Question: How much slower is a buffer chain with the wrong number of stages?

I am sizing a FinFET buffer for a scan-enable line. I model it as a chain of inverters with an assumed parasitic delay p = 1.2 per stage, in units of the delay constant τ, and I want to use half the optimum number of stages. My notes say that a chain with s times the optimum stage number is slower by the factor

s (ρ^(1/s) + p)/(ρ + p),

where ρ is the optimum stage effort. They add that for p = 0 this becomes s exp(1/s − 1), which is about 1 + (s − 1)²/2 near s = 1.

At s = 1/2 the three expressions give 1.539, 1.359 and 1.125. Which one applies to my buffer? Where does the factor come from, and why is the load missing from it? Also, finding an optimum stage number seems to require differentiating with respect to a number of inverters, which is an integer. Can the result be obtained without that step, and what do I have to assume in either case?

Answer

The first expression applies. In the model set out below, half the optimum stage number multiplies your delay by 1.539, provided that the shorter chain is resized for its load. The second expression is the special case p = 0, and the third is the second-order expansion of that case about s = 1.

I derive the factor twice. Route 1 minimises the delay by calculus. Route 2 rewrites the delay of an arbitrary chain as a sum of non-negative terms, and it differentiates with respect to neither the sizes nor the stage number.

THE MODEL AND ITS NOTATION

Take a unit inverter with input capacitance Cᵤ and effective drive resistance Rᵤ, the same for a rising and a falling output. An inverter of size x has input capacitance xCᵤ and resistance Rᵤ/x. It loads its own output with a capacitance pxCᵤ, where p ≥ 0 does not depend on x. For FinFETs, x is the number of fins in each of the two transistors.

The delay of a stage is taken to be a constant κ times its resistance times the total capacitance on its output node, whatever the shape of the input edge. A stage that drives a capacitance C then has the delay

κ (Rᵤ/x)(C + pxCᵤ) = τ (f + p),  with τ = κRᵤCᵤ and f = C/(xCᵤ).

The inverter has logical effort 1 by convention, so the capacitance ratio f is its stage effort. From here on, delays are in units of τ unless a unit is given.

The chain has n stages with input capacitances C₁, …, Cₙ. The last stage drives the load, which I call Cₙ₊₁. Both C₁ and the load are fixed, and each stage drives the next one and nothing else. Stage i has the effort fᵢ = Cᵢ₊₁/Cᵢ. The stage delays are taken to add, so the chain has the delay

D = Σ (fᵢ + p),    (1)

where sums run from i = 1 to n. In the product of the efforts the intermediate capacitances cancel, leaving the path effort F = Cₙ₊₁/C₁. I take F > 1 and write L = ln F. Then

f₁ f₂ ⋯ fₙ = F,  or equivalently  Σ ln fᵢ = L.    (2)

Both routes will lead to the equation

ρ (ln ρ − 1) = p.    (3)

Its left side is negative for 0 < ρ < e and zero at ρ = e. Beyond e it rises without bound, with slope ln ρ. So for each p ≥ 0 there is a single positive root, which equals e at p = 0 and grows with p. For now ρ is just the name of this root; each route will show separately that it is the optimum stage effort. With the abbreviation λ = ln ρ, so that λ ≥ 1, equation (3) reads

ρ + p = ρλ.    (4)

It can also be written (λ − 1) exp(λ − 1) = p/e, which gives ρ = exp(1 + W(p/e)) in terms of the principal branch W of the Lambert function.

ROUTE 1: MINIMISE OVER THE SIZES, THEN OVER THE STAGE NUMBER

Step 1. The best sizes for a given n.

Use the logarithmic sizes yᵢ = ln(Cᵢ/C₁). The end values y₁ = 0 and yₙ₊₁ = L are fixed, and y₂, …, yₙ are free real variables. Equation (1) becomes

D = np + Σ exp(yᵢ₊₁ − yᵢ).    (5)

A free variable yₖ appears in two terms, because enlarging stage k increases the load on stage k − 1 and reduces the effort of stage k. Differentiation gives

∂D/∂yₖ = fₖ₋₁ − fₖ,  for k = 2, …, n.

At a stationary point all the efforts are therefore equal, and by (2) each is F^(1/n).

To see that this point is the minimum, move along any straight line yᵢ + t wᵢ, with w₁ = wₙ₊₁ = 0 so that the ends stay fixed. From (5),

d²D/dt² = Σ fᵢ (wᵢ₊₁ − wᵢ)².

Each fᵢ is positive, so the sum is positive unless all the wᵢ are equal, and with the ends fixed that would make them all zero. Hence D is strictly convex in the free variables, and its stationary point is the global minimum. The least delay of an n-stage chain is

D*(n) = n (F^(1/n) + p).    (6)

For n = 1 there is no size to choose, and (6) holds directly.

Step 2. The best n.

The right side of (6) is defined for any real n > 0, so treat n as a continuous variable. Put f = F^(1/n) = exp(L/n), for which df/dn = −Lf/n². Since L/n = ln f,

dD*/dn = f + p − Lf/n = p − f (ln f − 1),    (7)

d²D*/dn² = L²f/n³ > 0.

As n runs over the positive numbers, f takes each value above 1 once. The derivative (7) vanishes where f satisfies (3), that is, at f = ρ. The positive second derivative makes this the global minimum, so ρ is the optimum stage effort. Setting F^(1/n) = ρ and using (4) gives the optimum stage number and the optimum delay:

n₀ = L/λ,  D₀ = n₀ (ρ + p) = ρL.    (8)

Step 3. The wrong n.

Now take n = s n₀ with s > 0, and size the chain as in step 1. Its stage effort is

F^(1/n) = (F^(1/n₀))^(1/s) = ρ^(1/s).

By (6) its delay is s n₀ (ρ^(1/s) + p). Dividing by D₀ = n₀ (ρ + p) gives the penalty factor

P(s) = D*(s n₀)/D₀ = s (ρ^(1/s) + p)/(ρ + p).    (9)

This shows why the load is missing. At fixed s the effort per stage is ρ^(1/s), which depends on p and s but not on F. The load enters both delays through the common factor n₀, and that factor cancels.

The number n₀ need not be an integer. Because D*(n) falls for n < n₀ and rises for n > n₀, the best whole stage number is one of the integers next to n₀, or 1 if n₀ < 1. Two optimally sized chains with whole stage numbers s₁n₀ and s₂n₀ have delays in the ratio P(s₁)/P(s₂).

ROUTE 2: SPLIT THE DELAY INTO A FLOOR AND NON-NEGATIVE EXCESSES

This route starts again from (1) and (2) and uses nothing from route 1. Throughout, n is a positive integer and the sizes are arbitrary positive numbers.

Step 1. An inequality.

For u > 0 define

φ(u) = u − 1 − ln u.    (10)

This is the integral of 1 − 1/t from t = 1 to t = u. The integrand is positive above 1 and negative below 1, so φ(u) > 0 on both sides of u = 1, while φ(1) = 0. Thus φ(u) is a non-negative measure of how far a ratio u is from 1.

Step 2. A floor under the delay.

The load fixes the sum of the ln fᵢ, whereas the delay contains the sum of the fᵢ. So split each stage delay into a part proportional to ln f and a remainder. For any constant c > 0, definition (10) gives

c φ(f/c) = f − c − c ln f + c ln c.

Solve for f and add p:

f + p = c ln f + c φ(f/c) + [p − c (ln c − 1)].    (11)

Now sum over the stages. By (2) the first terms add up to cL, however many stages there are and however they are sized. The square bracket is the same for each stage and contributes n times its value. We are free to choose c so that it vanishes, and that condition is equation (3). With c = ρ,

D = ρL + ρ Σ φ(fᵢ/ρ).    (12)

The first term contains neither n nor the sizes, and the second is a sum of non-negative terms. No chain can therefore be faster than D₀ = ρL. A chain reaches this floor when each of its efforts equals ρ, and in no other way, which identifies ρ as the optimum stage effort. By (2), such a chain has n ln ρ = L, so the optimum stage number is n₀ = L/λ. If L/λ is not an integer, no chain reaches the floor, but D₀ and n₀ still serve as the reference values.

Step 3. Separate the wrong number from the wrong sizes.

Consider any chain of n stages and define s = n/n₀ = nλ/L. Let g be the geometric mean of the n ratios fᵢ/ρ. By (2),

ln g = (L − nλ)/n = λ (1/s − 1),  so  g = ρ^(1/s − 1).    (13)

For given p and load, g is fixed by the stage number, and no choice of sizes can change it. Write each ratio as fᵢ/ρ = g vᵢ. The factors vᵢ describe how unevenly the effort is shared among the stages, and by the definition of g they satisfy Σ ln vᵢ = 0.

The function φ obeys the product rule

φ(gv) = φ(g) + g φ(v) + (g − 1) ln v.    (14)

To verify it, write out the right side as

(g − 1 − ln g) + (gv − g − g ln v) + (g ln v − ln v).

This collapses to gv − 1 − ln g − ln v, which is φ(gv).

Sum (14) over the stages. The last term drops out because Σ ln vᵢ = 0, leaving

Σ φ(fᵢ/ρ) = n φ(g) + g Σ φ(vᵢ).

Insert this in (12), divide by D₀ = ρL and use n/L = s/λ:

D/D₀ = 1 + (s/λ) φ(g) + (g/L) Σ φ(vᵢ).    (15)

This identity holds for every chain in the model. Its second term, the stage-number term, depends on s and p alone and vanishes at s = 1. Its third term, the sizing term, is zero when all the vᵢ equal 1 and positive otherwise. The least value of D/D₀ for the given stage number is therefore

P(s) = 1 + (s/λ) φ(g).    (16)

Step 4. Put it in the quoted form.

By (10) and (13), φ(g) = g − 1 − λ(1/s − 1). Multiplying by s/λ turns the last part into −1 + s, and the −1 cancels the leading 1 in (16):

P(s) = (s/λ)(g − 1) + s = s (g + λ − 1)/λ.

Multiply the numerator and the denominator by ρ. In the numerator, ρg = ρ^(1/s) by (13) and ρ(λ − 1) = p by (3). In the denominator, ρλ = ρ + p by (4). The result is

P(s) = s (ρ^(1/s) + p)/(ρ + p),

which is (9), obtained with n an integer at every step.

THE TWO SHORTER EXPRESSIONS

For p = 0 the root of (3) is ρ = e, and (9) becomes

P(s) = s exp(1/s)/e = s exp(1/s − 1).

To compare this with p > 0, differentiate (16) with respect to λ at fixed s, remembering that g = exp(λ(1/s − 1)):

∂P/∂λ = (s/λ²)(1 − g + g ln g) = (s/λ²) g φ(1/g).

This is positive for s ≠ 1. Since λ grows with p, the penalty at fixed s grows with p as well. The p = 0 expression therefore understates the penalty whenever p > 0 and s ≠ 1.

For the behaviour near s = 1, write (9) as P = s (exp(λ/s) + p)/(ρλ) and differentiate with respect to s:

P′(s) = [exp(λ/s)(1 − λ/s) + p]/(ρλ),

P″(s) = λ ρ^(1/s − 1)/s³.    (17)

At s = 1 we have P = 1, and P′ = 0 by (3). The second derivative there is λ, and one more differentiation gives the third derivative −λ(λ + 3). With δ = s − 1,

P = 1 + (λ/2) δ² − [λ(λ + 3)/6] δ³ + O(δ⁴).    (18)

For p = 0, λ = 1 and the series begins 1 + (s − 1)²/2, your third expression. For general p the parabola is 1 + (ln ρ)(s − 1)²/2. There is no linear term, so a small relative error in the stage number costs delay in second order.

Taylor's theorem with the integral remainder shows on which side of the parabola the penalty lies. For δ > −1,

P(1 + δ) = 1 + δ² ∫₀¹ (1 − t) P″(1 + tδ) dt.    (19)

By (17), P″ decreases as s increases, so it exceeds λ for s < 1 and is below λ for s > 1. The parabola thus understates the penalty for too few stages and overstates it for too many. It also follows that P(1 − δ) > P(1 + δ) for 0 < δ < 1: falling short of n₀ by a given number of stages costs more than exceeding it by the same number.

YOUR BUFFER

With the assumed p = 1.2, equation (3) gives ρ = 3.745 and λ = 1.320. Halving the stage number squares the stage effort, to ρ² = 14.03. Route 1 gives

P(1/2) = (ρ² + p)/(2(ρ + p)) = 1.539.

In route 2, s = 1/2 makes g = ρ, with φ(ρ) = 1.425, so

P(1/2) = 1 + φ(ρ)/(2λ) = 1.539.

The model buffer is 54 percent slower than the optimum. The p = 0 expression gives 1.359, the parabola with the correct λ gives 1.165, and the p = 0 parabola gives 1.125. All three are too low, as the inequalities above require.

The full factor (9) at p = 1.2 is compared with these three approximations in the figure, as a function of s, with your buffer marked at s = 1/2. All four curves touch at s = 1, but the full factor rises much more steeply for too few stages than for too many, an asymmetry that both parabolas miss. The p = 0 expression has the same lopsided shape but lies below the full factor on both sides of the optimum.

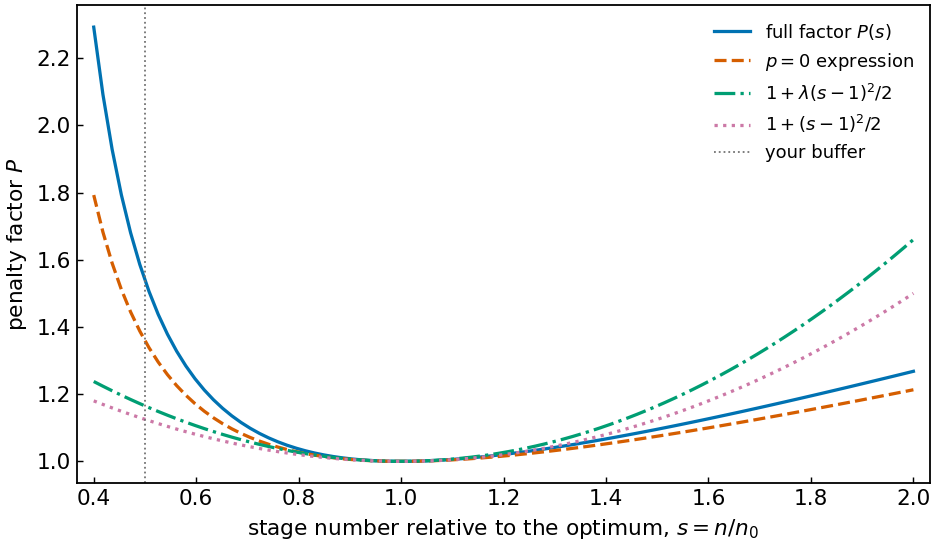

For a definite circuit, assume τ = 2 ps and a first stage of size 1. Choose the scan-enable load so that n₀ = 4, which means F = ρ⁴ = 196.7. Half the optimum is then two stages, and both chains are non-inverting. The results that follow belong to this model.

Four stages have the delay 4(ρ + p) = 19.78, or 39.6 ps. Two stages have 2(ρ² + p) = 30.45, or 60.9 ps. Going from four stages to two saves 2.40 in parasitic delay, but it adds 13.1 in effort delay. For the same load, equations (6) and (9) give the following values, the odd stage numbers being inverting chains.

n = 1, s = 1/4:  stage effort 197,  delay 396 ps,  P = 10.01
n = 2, s = 1/2:  stage effort 14.0,  delay 60.9 ps,  P = 1.54
n = 3, s = 3/4:  stage effort 5.82,  delay 42.1 ps,  P = 1.06
n = 4, s = 1:  stage effort 3.75,  delay 39.6 ps,  P = 1.00
n = 5, s = 5/4:  stage effort 2.88,  delay 40.8 ps,  P = 1.03
n = 6, s = 3/2:  stage effort 2.41,  delay 43.3 ps,  P = 1.10
n = 8, s = 2:  stage effort 1.94,  delay 50.2 ps,  P = 1.27

Here doubling the stage number costs less delay than halving it. In return for its delay, the two-stage chain is smaller. Its sizes are 1 and ρ², against 1, ρ, ρ² and ρ³, so its total size is the fraction

(1 + ρ²)/(1 + ρ + ρ² + ρ³) = 1/(1 + ρ) = 0.211

of that of the four-stage chain.

Fins come in whole numbers, and (15) gives the cost of rounding. Rounding each size to the nearest integer gives 1, 4, 14 and 53 fins for four stages, and 1 and 14 fins for two. With the load unchanged, the sizing terms are 8.6 × 10⁻⁴ and 2.3 × 10⁻⁶ respectively. The ratio of the two delays becomes 1.538, compared with 1.539 for freely adjustable sizes.

WHAT EACH ROUTE ASSUMES

The routes share the circuit model, so their agreement confirms the mathematics within the following premises.

(a) Each stage has the delay τ(f + p), with the same τ and the same p ≥ 0 for all stages, independent of size, of edge direction and of the shape of the input edge. The stage delays add. This is equation (1).

(b) Each stage drives the next one and nothing else, with no wire resistance, wire capacitance or side branch between stages. This makes the product of the efforts a constant, equation (2).

(c) The first stage and the load are the same in the chains being compared, with F > 1. This allows L to cancel from the ratio.

(d) The chain with the wrong stage number has its effort shared equally among its stages, and the reference delay is D₀ = ρL. The factor P(s) compares the delays of the chains themselves, with no other delay in series.

Route 1 assumes in addition that the intermediate sizes can be varied continuously and without limits, since it sets the derivatives with respect to them to zero. It also extends (6) from integers to real n in order to define n₀ and D₀. That extension serves to fix the reference value; a chain that can be built still has an integer n, at which (6) was derived. That the stationary points are global minima is proved by the two convexity checks. If the sizes are restricted to whole fins, the minimum is taken over a smaller set and cannot be lower, so route 1 then gives P(s) as a lower bound on D/D₀.

Route 2 needs the inequality φ ≥ 0 and the constraint (2). It relies on the common value of p in (a) when it removes the bracket in (11) for all stages with a single choice of c. It assumes no continuity in n or in the sizes, so the identity (15) holds for whole fins and for badly sized chains too. Freedom of sizing enters at one point, where the sizing term is set to zero to pass from (15) to (16). Without that freedom, route 2 gives the same lower bound as route 1, together with the amount by which a given chain exceeds it.

That amount shows what premise (d) is worth in your case. Suppose you delete the last two stages of the four-stage chain and leave the first two at sizes 1 and ρ. The efforts are then ρ and ρ³, so g = ρ, v₁ = 1/ρ and v₂ = ρ. With L = 4λ, the sizing term in (15) is

(ρ/(4λ)) [φ(1/ρ) + φ(ρ)] = (ρ − 1)²/(4λ) = 1.427.

Added to P(1/2), it makes the delay 2.966 times the optimum. Enlarging the second stage from ρ to ρ² removes the sizing term and brings the factor down to 1.539.